\textbf{Lecturer.} In a hybrid deposition of titanium aluminium nitride, the aluminium target is driven by short high-power pulses and the titanium target by direct current. The substrate bias is to be on during the shortest interval that contains a fraction $\eta=0.8$ of the Al$^+$ ions from each pulse. A mass-selective detector in the substrate plane, at a distance $L=(100\pm1)$~mm from the aluminium target, has counted $N=4000$ of these ions over many identical pulses. Here are the fractions $F_i$ that had arrived by the times $t_i$ after the trigger of their own pulse. The readings are made up for the exercise and rounded to three decimals.

\begin{center}
\begin{tabular}{ccc}
$i$ & $t_i$ ($\mu$s) & $F_i$ \\ \hline
1 & 14 & 0.157 \\
2 & 22 & 0.535 \\
3 & 34 & 0.855
\end{tabular}
\end{center}

Find the parameters of the source, the delay and width of the bias pulse, and their errors. The ion mass is $m=26.98$~amu, the times $t_i$ are taken as free of error, and every $\pm$ denotes one standard deviation.

\textbf{Student.} Three points do not determine a curve. What may I assume?

\textbf{Lecturer.} Four premises. First, the metal leaves the target at one instant, an unknown time $t_0$ after the trigger. Second, the fraction of it with kinetic energy between $E$ and $E+dE$ is $f(E)\,dE$, with the Thompson flux law
\begin{equation}
f(E)=\frac{2UE}{(E+U)^3}=\frac{d}{dE}\left(\frac{E}{E+U}\right)^2 ,\qquad 0<E<\infty ,
\label{eq:thompson}
\end{equation}
where the binding energy $U$ is the second unknown. The last form shows that $f$ integrates to one. Third, the particles fly along the target normal by Newtonian mechanics, without collisions or fields; the bias acts in a sheath whose thickness and transit time we set to zero. Fourth, the probabilities of ionisation and detection do not depend on energy, so the counted ions also follow \eqref{eq:thompson}. We call an ion captured if it arrives while the bias is on.

\textbf{Student.} A detector measures a flux. Shouldn't I multiply $f$ by the speed?

\textbf{Lecturer.} That factor converts a number density into a flux. Our $f$ already counts the particles that cross the target surface, and each of them crosses the substrate plane once. An ion has arrived by a time $t>t_0$ if its energy exceeds
\begin{equation}
E_t=\frac{mL^2}{2(t-t_0)^2}.
\end{equation}
The fraction that has arrived is therefore
\begin{equation}
F(t)=\int_{E_t}^{\infty}f(E)\,dE=1-\left(\frac{E_t}{E_t+U}\right)^2 ,
\label{eq:arrived}
\end{equation}
and $F=0$ for $t\le t_0$. Introduce the flight time $\tau$ of an ion with energy $U$, and a scaled time $x$:
\begin{equation}
\tau=L\sqrt{\frac{m}{2U}},\qquad x=\frac{t-t_0}{\tau}.
\label{eq:scale}
\end{equation}
Then $U/E_t=x^2$, and \eqref{eq:arrived} becomes $F=\Phi(x)$, where for $x\ge0$
\begin{equation}
\Phi(x)=1-\frac{1}{(1+x^2)^2},\qquad p(x)=\Phi'(x)=\frac{4x}{(1+x^2)^3}.
\label{eq:phi}
\end{equation}
The arrival rate per ion is $p/\tau$. Since
\begin{equation}
p'(x)=\frac{4(1-5x^2)}{(1+x^2)^4},
\label{eq:slope}
\end{equation}
it has a single maximum, at $x=1/\sqrt5$.

\textbf{Student.} Then one reading should be enough. Why can't I put $t_0=0$ and solve for $U$?

\textbf{Lecturer.} Try it. Inverting \eqref{eq:phi} turns each reading into a scaled time,
\begin{equation}
x_i=\sqrt{(1-F_i)^{-1/2}-1},
\label{eq:invert}
\end{equation}
which gives $x_1=0.2986$, $x_2=0.6830$ and $x_3=1.2752$.

\textbf{Student.} With $t_0=0$ I have $U=mL^2x_i^2/(2t_i^2)$, so the three readings give 0.636, 1.35 and 1.97~eV. The last is 3.1 times the first, although the model has a single $U$.

\textbf{Lecturer.} So keep $t_0$. By \eqref{eq:scale} the points $(x_i,t_i)$ lie on the straight line $t=t_0+\tau x$. We fix the line with the outer two readings and reserve the middle one for a test. With $D=x_3-x_1$,
\begin{equation}
\tau=\frac{t_3-t_1}{D},\qquad t_0=t_1-\tau x_1,\qquad U=\frac{mL^2}{2\tau^2}.
\label{eq:solution}
\end{equation}
The results are $\tau=20.48\,\mu$s, $t_0=7.89\,\mu$s and $U=3.33$~eV. These are the parameters of our model for these readings. A common offset of all three times changes $t_0$ by that offset and leaves $\tau$ and $U$ as they are.

\textbf{Student.} For the errors I would give each $F_i$ its binomial variance and add the contributions in quadrature.

\textbf{Lecturer.} That would treat the readings as independent, but an ion counted by $t_1$ is counted again by $t_3$. Take the ions to be independent of each other, with $N$ fixed. Let $J_i$ be 1 if a given ion has arrived by $t_i$ and 0 otherwise. For $i\le j$ we have $J_iJ_j=J_i$, so the covariance of $J_i$ and $J_j$ is $F_i-F_iF_j$. A reading is the mean of $J_i$ over $N$ ions, and its error $\delta F_i$ therefore obeys
\begin{equation}
\langle\delta F_i\,\delta F_j\rangle=\frac{F_i(1-F_j)}{N},\qquad i\le j .
\label{eq:covF}
\end{equation}
We evaluate this with the readings in place of the true probabilities. A rounding error spread uniformly over one step $q=0.001$ has the variance $q^2/12$, less than one per cent of each of the three counting variances, and we leave it out.

To first order in the errors, $\delta x_i=\delta F_i/p(x_i)$. The scaled times thus have the symmetric covariance matrix
\begin{equation}
C_{ij}=\langle\delta x_i\,\delta x_j\rangle=\frac{F_i(1-F_j)}{N\,p(x_i)\,p(x_j)},\qquad i\le j .
\label{eq:covx}
\end{equation}

\textbf{Student.} The standard deviations of $F_1$ and $F_3$ are 0.0058 and 0.0056. Surely the two readings then matter about equally.

\textbf{Lecturer.} They are divided by different slopes, $p(x_1)=0.924$ and $p(x_3)=0.282$. The standard deviations of $x_1$ and $x_3$ are 0.0062 and 0.0198, so the late reading, taken where the curve is flatter, is the less certain point on the line.

Now vary $t_i=t_0+\tau x_i$ at fixed $t_i$. This gives $\delta t_0+x_i\,\delta\tau=-\tau\,\delta x_i$ for $i=1$ and $i=3$. Solve these two equations for $\delta\tau$ and for the error of the time $t_0+\xi\tau$ that belongs to any fixed scaled time $\xi$:
\begin{equation}
\frac{\delta\tau}{\tau}=-\frac{\delta x_3-\delta x_1}{D},\qquad
\delta t_0+\xi\,\delta\tau=-\frac{\tau}{D}\left[(x_3-\xi)\,\delta x_1+(\xi-x_1)\,\delta x_3\right].
\label{eq:linear}
\end{equation}
Squaring and averaging gives the variances
\begin{equation}
\frac{\sigma_\tau^2}{\tau^2}=\frac{C_{11}+C_{33}-2C_{13}}{D^2}
\label{eq:vartau}
\end{equation}
and
\begin{equation}
\sigma_t^2(\xi)=\frac{\tau^2}{D^2}\left[(x_3-\xi)^2C_{11}+(\xi-x_1)^2C_{33}+2(x_3-\xi)(\xi-x_1)C_{13}\right].
\label{eq:vart}
\end{equation}
The error of $t_0$ is $\sigma_t(0)$. We obtain
\begin{equation}
\tau=(20.48\pm0.41)\,\mu\mathrm{s},\qquad
t_0=(7.89\pm0.19)\,\mu\mathrm{s}.
\end{equation}
Your choice $t_0=0$ lies 42 standard deviations from this estimate.

\textbf{Student.} The uncertainty of the distance has not appeared anywhere.

\textbf{Lecturer.} The arrival curve contains $L$ and $U$ through the combination $\tau$, which we found from times and fractions. The distance enters when we convert $\tau$ into an energy. From \eqref{eq:solution}, $\delta U/U=2\,\delta L/L-2\,\delta\tau/\tau$. With the length error independent of the counting errors,
\begin{equation}
\frac{\sigma_U}{U}=2\sqrt{\frac{\sigma_L^2}{L^2}+\frac{\sigma_\tau^2}{\tau^2}} .
\label{eq:varU}
\end{equation}
The relative errors of $L$ and $\tau$ are 1.0\,\% and 2.0\,\%, so that of $U$ is 4.5\,\% and
\begin{equation}
U=(3.33\pm0.15)\ \mathrm{eV}.
\end{equation}
Because $\sigma_\tau$ falls as $N^{-1/2}$, the two contributions would be equal with 4.0 times as many ions. As $N$ grows further, the relative error of $U$ approaches $2\sigma_L/L=2.0\,\%$.

\textbf{Student.} Two parameters fitted to two readings leave no residual. I still have no evidence that the curve has the right shape.

\textbf{Lecturer.} That is the task of the middle reading. Put $\lambda=(t_2-t_1)/(t_3-t_1)=0.40$. If the three points lie on a line, the combination
\begin{equation}
r=x_2-(1-\lambda)\,x_1-\lambda\,x_3
\end{equation}
vanishes, whatever the values of $t_0$ and $\tau$. By \eqref{eq:covx} its variance is
\begin{equation}
\begin{split}
\sigma_r^2={}&C_{22}+(1-\lambda)^2C_{11}+\lambda^2C_{33}\\
&-2(1-\lambda)C_{12}-2\lambda C_{23}+2\lambda(1-\lambda)C_{13}.
\end{split}
\end{equation}
The data give $r=-0.0062$ with $\sigma_r=0.0089$. The residual is smaller than one standard deviation, so the model passes this one test of its shape. Had you dropped the covariances, you would have found $\sigma_r=0.0126$ and made the test more lenient.

\textbf{Student.} I also distrust the instantaneous release. What does a burst of finite length do to $U$?

\textbf{Lecturer.} Replace the first premise by a uniform release over an assumed duration $T=5\,\mu$s, centred on $t_0$. Since $T/2<t_1-t_0$, all the readings are taken after the burst has ended, and $\Phi$ is smooth over the range to be averaged. In its Taylor expansion the odd terms average to zero, and the release time $s$, measured from $t_0$, has the mean square $T^2/12$. Hence
\begin{equation}
\frac1T\int_{-T/2}^{T/2}\Phi\!\left(x_i-\frac{s}{\tau}\right)ds
=\Phi(x_i)+\frac{T^2}{24\tau^2}\,p'(x_i)+O\!\left(\frac{T^4}{\tau^4}\right).
\end{equation}
If we analyse such readings as though the release were instantaneous, the second term acts as an error $\delta F_i$. With \eqref{eq:phi} and \eqref{eq:slope}, to order $T^2$,
\begin{equation}
\delta x_i=\frac{T^2}{24\tau^2}\,\frac{1-5x_i^2}{x_i(1+x_i^2)} .
\end{equation}
The first reading lies before the maximum of the arrival rate and the third after it, so $x_1$ is raised and $x_3$ is lowered. Inserting these shifts in \eqref{eq:linear}, evaluated at our estimates, makes $\tau$ too long by 0.98\,\% and $U$ too low by 2.0\,\%. For this model burst the shift of $U$ is smaller than $\sigma_U$, but it grows as $T^2$ and does not fall with $N$. For the bias pulse we return to the instantaneous release.

\textbf{Student.} That part looks easy: centre the pulse on the maximum of the arrival rate.

\textbf{Lecturer.} Derive the best position before you choose one. Let the bias be on from the scaled time $a\ge0$ to the scaled time $b$; opening before the release would add width without adding ions. The delay after the trigger, the width and the capture fraction are
\begin{equation}
t_{\mathrm d}=t_0+a\tau,\qquad w=(b-a)\,\tau,\qquad
\eta=\frac{1}{(1+a^2)^2}-\frac{1}{(1+b^2)^2}.
\label{eq:window}
\end{equation}
At fixed $\eta$ we have $p(b)\,db=p(a)\,da$, so the derivative of $b-a$ with respect to $a$ is $p(a)/p(b)-1$. This equals $-1$ at $a=0$, while $b$ diverges as $\Phi(a)$ approaches $1-\eta$. The shortest pulse lies between these limits and satisfies
\begin{equation}
p(a)=p(b).
\label{eq:equal}
\end{equation}

\textbf{Student.} That leaves two coupled equations of high degree.

\textbf{Lecturer.} They reduce to one. Define $k=(1+b^2)/(1+a^2)>1$. Then \eqref{eq:equal} says $b=k^3a$, and the definition of $k$ becomes $1+k^6a^2=k(1+a^2)$. Solving for $a^2$ and inserting the result in \eqref{eq:window} gives
\begin{equation}
a^2=\frac{1}{k+k^2+k^3+k^4+k^5},\qquad
\eta=\frac{1-k^{-2}}{(1+a^2)^2}=\frac{(k^2-1)(k^5-1)^2}{(k^6-1)^2}.
\label{eq:param}
\end{equation}
As $k$ increases from 1, $a$ falls and $1-k^{-2}$ rises, so $\eta$ increases monotonically from 0 towards 1 and each target value has one solution. For ours, $k=2.318$, $a=0.0929$ and $b=1.157$. These numbers follow from $\eta$ and contain no counting error. The error of the delay is therefore $\sigma_t(a)$ from \eqref{eq:vart}, and the width has the relative error of $\tau$:
\begin{equation}
t_{\mathrm d}=(9.79\pm0.16)\,\mu\mathrm{s},\qquad
w=(21.78\pm0.44)\,\mu\mathrm{s}.
\end{equation}
The error of $L$ affects neither, because the substrate stands where the detector stood. Your centred pulse of the same width would open before the release and capture a fraction 0.739 instead of 0.8.

The plot below shows the arrival rate per ion, $p/\tau$, against the time after the trigger for our estimates $t_0=7.89\,\mu$s and $\tau=20.48\,\mu$s. The bias switches on and off at the same rate, and the area under the curve between these two times is $\eta=0.8$. The rate rises steeply and decays slowly, so the shortest pulse opens only 7.3~$\mu$s before the maximum but closes 14.5~$\mu$s after it.

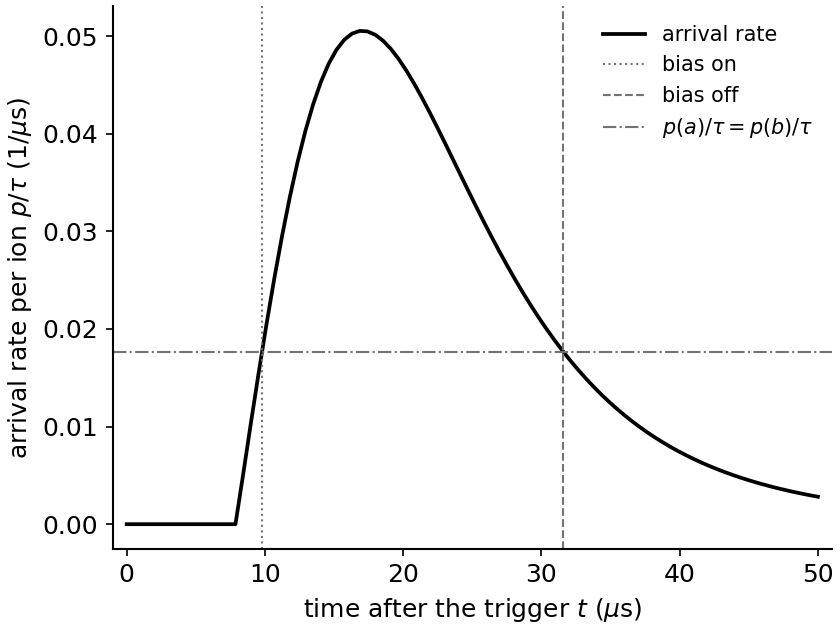

\textbf{Student.} Suppose I set that delay and width, and the true parameters differ from our estimates by $\Delta t_0$ and $\Delta\tau$. How much capture do I lose?

\textbf{Lecturer.} At a fixed clock time the scaled time changes by $\Delta x=-(\Delta t_0+x\,\Delta\tau)/\tau$. Applying this to both edges of the pulse gives, to first order,
\begin{equation}
\Delta\eta=-\left[p(b)-p(a)\right]\frac{\Delta t_0}{\tau}-\left[b\,p(b)-a\,p(a)\right]\frac{\Delta\tau}{\tau}
=-(b-a)\,p(a)\,\frac{\Delta\tau}{\tau},
\label{eq:deta}
\end{equation}
where the last step uses \eqref{eq:equal}. Ions slower than estimated lower the capture, and faster ones raise it.

\textbf{Student.} The release time has dropped out. A mistimed pulse must cost something.

\textbf{Lecturer.} In first order the ions lost at one edge are replaced at the other, since the arrival rates there are equal. The cost appears in second order. At fixed $\tau$, and for $|\Delta t_0|<a\tau$, expanding $\Phi(b-\Delta t_0/\tau)-\Phi(a-\Delta t_0/\tau)$ to that order gives
\begin{equation}
\Delta\eta=-\frac12\left[p'(a)-p'(b)\right]\left(\frac{\Delta t_0}{\tau}\right)^2 ,
\end{equation}
which is negative because $a$ and $b$ lie on opposite sides of the maximum. For $\Delta t_0=\sigma_t(0)$ the loss is 0.019 percentage points. The first-order uncertainty follows from \eqref{eq:deta} as $\sigma_\eta=(b-a)\,p(a)\,\sigma_\tau/\tau$, with $(b-a)\,p(a)=0.385$. Within the model, the pulse with this delay and width captures $(80.0\pm0.8)\,\%$ of the Al$^+$ ions.